# Reading a saddle-point plot: tunnelling across an indirect gap

Laplace's method replaces an integral over a sharply peaked function by the area of a Gaussian. Here it is applied to phonon-assisted tunnelling in a model semiconductor with parabolic bands in a uniform field $F$. The integral is

$$J(\Delta)=\int R_v(s)\,R_c(\Delta-s)\,ds .$$

$R_v$ and $R_c$ are the local densities of states of the valence and conduction bands, $s$ is the energy above the valence edge, and $\Delta=1.12$ eV is the gap plus the energy of an emitted phonon. Deep in the gap each density behaves as $e^{-S}/(\text{distance from its edge})$. The valence mass is 0.3 electron masses; the conduction mass along the field, $m_{xc}$, is one setting and $F$ is the other.

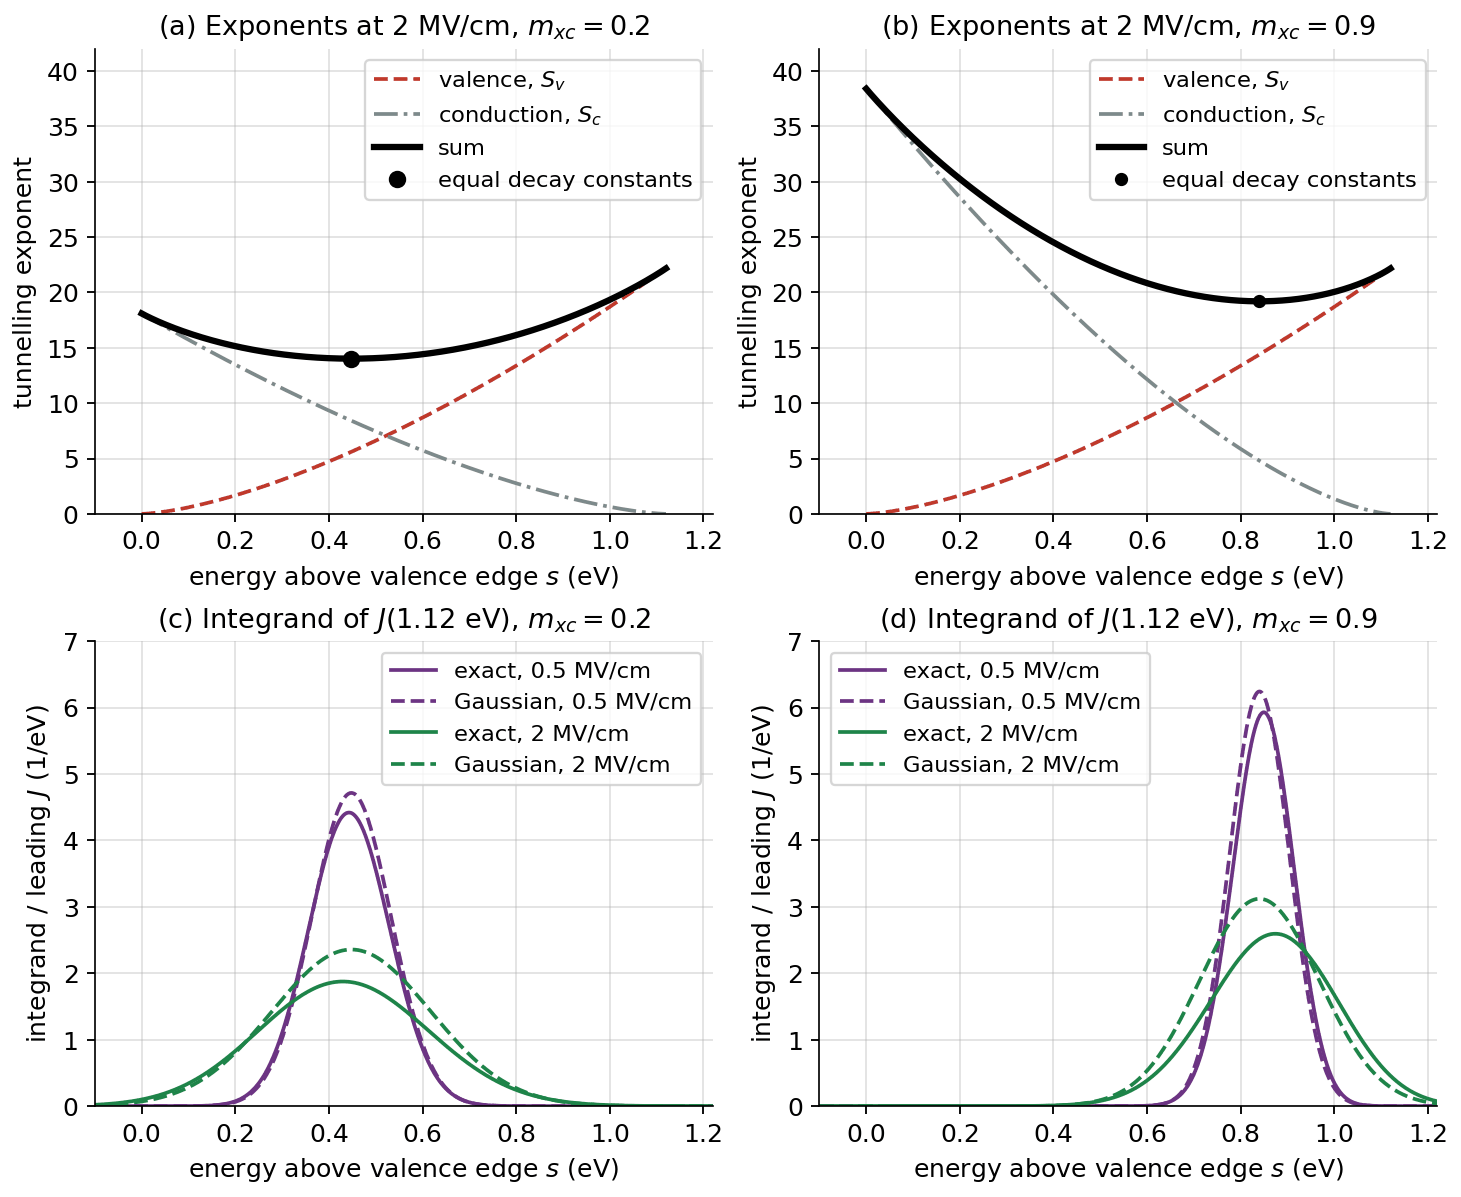

## From the top row to the bottom row

**Find the saddle.** The dot sits at the minimum of the black sum, not where the red and grey curves cross. What matters there is that their slopes are equal and opposite, which means that both wavefunctions decay at the same rate. Compare dot and crossing in (a) and (b): they swap sides. Equal decay requires mass × depth to be the same in both bands, so the lighter carrier covers the larger part of the gap.

**Measure the width.** Near its minimum the sum is a parabola, $S_{\min}+(s-s_0)^2/2\sigma^2$, with $s_0$ the position of the dot. It has therefore risen by 2 at a distance of $2\sigma$. In (a), lay a ruler two units above the dot. The two intersections with the black curve are about 0.66 eV apart, so $\sigma\approx0.66/4\approx0.17$ eV. A Gaussian of unit area then has the height $0.40/0.17\approx2.4$ eV⁻¹, which is the dashed green peak in (c). The same ruler in (b) predicts the dashed green peak in (d).

**Change the field.** Both exponents scale as $1/F$. The saddle stays where it is, while $\sigma\propto\sqrt F$. Going from 2 to 0.5 MV/cm must halve the width and double the height; check this on the dashed purple curves.

## What the solid curves add

The solid curves use the full densities of the same model. All curves in the bottom row are divided by the leading Laplace result for $J$, so each dashed curve has area 1, and the area under a solid curve is the factor by which that result must be corrected.

**Peak position tests the prefactor.** A skewed exponent distorts the flanks but leaves the maximum of $e^{-S}$ at the dot. The factor $1/[s(\Delta-s)]$ does move it, by about

$$\sigma^2\left(\frac{1}{\Delta-s_0}-\frac{1}{s_0}\right).$$

This points away from midgap, towards the nearer band edge: left in (c), right in (d). For the green curves in (d), with $s_0=0.84$ eV and $\sigma\approx0.13$ eV, it gives $0.0169\times(3.57-1.19)\approx0.04$ eV. Compare that with the distance between the two green maxima.

**Area tests the answer.** In (c) the solid green peak is 20 percent lower than the dashed one, but it is also broader. Its height is about 1.9 eV⁻¹ and its full width at half height about 0.43 eV. For a nearly Gaussian bell the area is $1.06\times1.9\times0.43\approx0.87$; full evaluation gives 0.85. The peak heights alone overstate the error.

**The dot's height sets the error.** Between (c) and (d), the green peak shift grows. The error in $J$ nevertheless shrinks. Once the integral is done, the two masses along the field enter the relative correction only through their reduced mass, and the first correction is

$$\frac{J}{J_{\text{leading}}}\approx1-\frac{2.57}{\zeta},$$

where $\zeta$ is the height of the dot in the top row. Reading $\zeta$ from (a) and (b) gives reductions of about 18 and 13 percent. The heavier conduction mass pushes the saddle closer to a band edge, yet it also raises the minimum, and the minimum decides how well the integrated result works.

So use the dot's horizontal position to learn where in the gap the tunnelling electron changes bands, and its height to judge how far to trust the closed formula. Lowering the field improves the second without touching the first.